Growth-rate dependence of segregation in the two-state exchange model

A film grows layer by layer at temperature T and growth rate v. The layer spacing is a, so one monolayer takes the time t = a/v. The model rests on these premises:

• Each new layer is placed at once, at the start of its period t.
• A dopant atom can exchange with a host atom between the surface layer and the first buried layer. Deeper layers are frozen.
• The dopant is dilute, so the rates k_up (buried to surface) and k_down (surface to buried) are constants at fixed T, independent of v and of the dopant content.
• No dopant desorbs.

The abbreviation K = k_up + k_down is used throughout.

Problem 1. Exchange during one monolayer period

A dopant atom sits in the surface layer when a new layer covers it. Find the probability f that it is in the new surface layer at the end of the period t.

Solution. Covering turns the old surface layer into the first buried layer. The atom therefore starts the period in the buried state. Let p(τ) be the probability that it is in the surface state at time τ after covering, with p(0) = 0. Gain from the buried state and loss to it give

dp/dτ = k_up (1 − p) − k_down p = k_up − K p.

Multiplication by exp(Kτ) turns this into

d[p exp(Kτ)]/dτ = k_up exp(Kτ).

Integration from 0 to t, with p(0) = 0, yields p(t) exp(Kt) = (k_up/K)[exp(Kt) − 1]. Hence

f = p(t) = (k_up/K) [1 − exp(−Kt)].

The initial condition matters: f vanishes for t → 0, because an atom that has no time to exchange stays buried.

Problem 2. From one layer to a decay length

The dopant supply is shut off after layer 0. At the end of the period of layer 0, its dopant content per area is S₀. Find the surface content after n further layers, the content left in each layer, and the segregation length D defined by a surface content proportional to exp(−na/D).

Solution. Layer 1 arrives without dopant and covers S₀. At the end of its period the surface holds fS₀, and layer 0 keeps (1 − f)S₀. Layer 2 then freezes layer 0, and the same step repeats with fS₀ in place of S₀. After n layers the surface content is

Sₙ = fⁿ S₀.

Equating fⁿ with exp(−na/D) gives

D = a / ln(1/f).

The content finally frozen into layer n is

Cₙ = (1 − f) fⁿ S₀.

The geometric series gives Σ Cₙ = S₀, so the dopant is conserved. The frozen profile has the same decay length D as the surface content.

The mean distance by which the dopant is carried towards the growth front is a second measure of the smearing:

m = a Σ n (1 − f) fⁿ = a f/(1 − f).

D describes the slope of the tail, while m also counts how much dopant enters the tail. A value D < a means f < 1/e: the content falls by more than a factor e from one layer to the next.

Problem 3. Slow and fast growth

The buried state lies higher in energy than the surface state by the segregation energy E_s, where E_s > 0 favours the surface. The barrier is E_up for the upward exchange and E_up + E_s for the downward one. Both rates have the same prefactor ν. Find f, D and m in the limits of slow and fast growth.

Solution. The rates are

k_up = ν exp[−E_up/(k_B T)],
k_down = ν exp[−(E_up + E_s)/(k_B T)].

Their ratio is k_down/k_up = exp[−E_s/(k_B T)], as detailed balance requires for two states of equal multiplicity.

Slow growth means Kt → ∞. The exponential in f vanishes, and f tends to the equilibrium value

f_eq = k_up/K = 1/{1 + exp[−E_s/(k_B T)]}.

The two lengths tend to

D_max = a / ln{1 + exp[−E_s/(k_B T)]},
m_max = a k_up/k_down = a exp[E_s/(k_B T)].

Even E_s = 0 leaves f_eq = 1/2 and D_max = a/ln 2, because two states of equal energy are then equally occupied.

Fast growth means x = Kt = aK/v → 0. Expansion of the exponential gives

f = k_up t [1 − x/2 + O(x²)].

To leading order f = a k_up/v, so that

D ≈ a / ln[v/(a k_up)],  m ≈ a² k_up/v.

The downward rate has dropped out of the leading order. An atom that has just come up has no time to return, and E_s then enters neither length at fixed E_up. The mean displacement falls as 1/v, whereas D falls as the inverse of a logarithm.

Problem 4. Sensitivity to the growth rate

Show that D decreases with v at fixed T, find its logarithmic derivative, and find the growth rate that gives a chosen segregation length D*.

Solution. With x = aK/v, the retained fraction is f = f_eq[1 − exp(−x)]. Since dx/d ln v = −x,

d ln f/d ln v = −x exp(−x)/[1 − exp(−x)] = −x/[exp(x) − 1].

From D = a/ln(1/f) it follows that dD/d ln f = a/[ln(1/f)]² = D²/a. The chain rule gives

d ln D/d ln v = −(D/a) x/[exp(x) − 1].

The right side is negative for every finite v > 0, so D falls steadily from D_max towards zero as v rises. For x → ∞ the factor x/[exp(x) − 1] vanishes, and D no longer responds to v.

For the inverse task, set f* = exp(−a/D*) and solve f* = f_eq[1 − exp(−aK/v*)] for v*:

v* = aK / {−ln[1 − f*/f_eq]}.

The logarithm exists for f* < f_eq, which is the condition D* < D_max. A longer segregation length cannot be reached at this temperature by slower growth.

Problem 5. Boron in silicon at 650 °C with a weak segregation energy

Consider a model boron-doped silicon film at 650 °C. Its assumed parameters are a layer spacing a = 0.14 nm, a prefactor ν = 10¹³ s⁻¹, an upward barrier E_up = 2.4 eV and a segregation energy E_s = 0.05 eV. Find f, D and m at growth rates of 0.02, 0.2 and 2 nm/s. Find also how many undoped layers bring the surface content to 1/100 of S₀ or less, and the growth rate at which D = a.

Solution. The temperature is T = 923.15 K, and k_B T = 0.0796 eV. The segregation energy is smaller than k_B T, which is the sense of "weak" here. The rates are

k_up = 0.790 s⁻¹,
k_down = 0.421 s⁻¹,
K = 1.21 s⁻¹.

The growth rate that separates the two regimes, x = 1, is aK = 0.170 nm/s. The equilibrium fraction is f_eq = 0.652, and the slow-growth limit of the segregation length is D_max = 0.328 nm. With E_s = 0 that limit would be a/ln 2 = 0.202 nm.

The number of layers needed is the smallest integer n with n ≥ ln(100)/ln(1/f). The formulas of Problems 1 and 2 give:

v = 0.02 nm/s: x = 8.48, f = 0.652, D = 0.327 nm, m = 0.262 nm, n = 11

v = 0.2 nm/s: x = 0.848, f = 0.373, D = 0.142 nm, m = 0.0832 nm, n = 5

v = 2 nm/s: x = 0.0848, f = 0.0530, D = 0.0477 nm, m = 0.00784 nm, n = 2

At the lowest rate D lies 0.049 percent below D_max, so the exchange is close to equilibrium in each period. Growing still more slowly can lengthen D by no more than this difference. At the highest rate the leading-order formula a/ln[v/(a k_up)] gives 0.0484 nm, which is 1.5 percent above the full result.

From the lowest to the highest rate, v rises by a factor of 100. Over this range D falls by a factor of 6.87 and m by a factor of 33.5. 

The passage from slow to fast growth in Problem 3 is illustrated by plotting D and m against v for the model film, with T = 650 °C, a = 0.14 nm, ν = 10¹³ s⁻¹, E_up = 2.4 eV and E_s = 0.05 eV held fixed. Both lengths level off well below the marked rate v = aK. Well above it m falls nearly as 1/v, while D falls much more slowly.

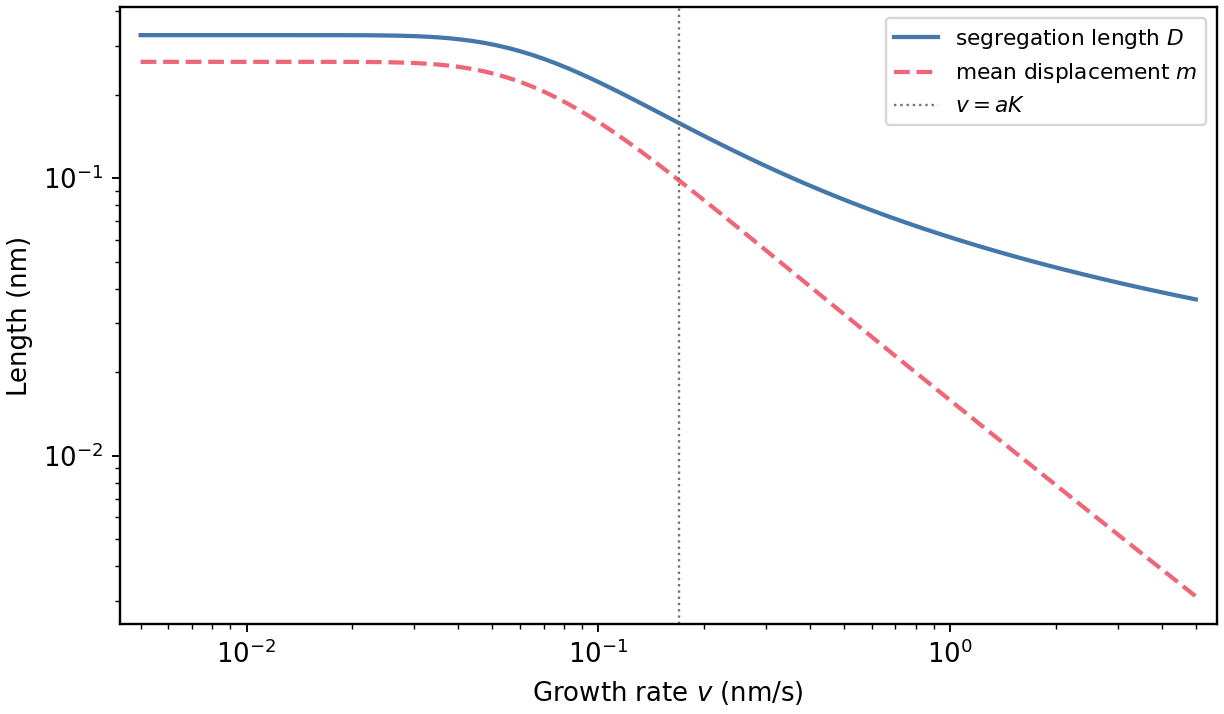

For D* = a, the required fraction is f* = 1/e = 0.368, which is below f_eq. The inverse formula of Problem 4 gives

v* = 0.204 nm/s.

Above this growth rate the boron content of the model film falls by more than a factor e per layer once the supply is shut off. These values follow from the assumed rates and layer spacing and belong to the model film. The growth-rate law behind them is

D(v) = a / ln(1/f),  f = [k_up/(k_up + k_down)] {1 − exp[−(k_up + k_down)a/v]}.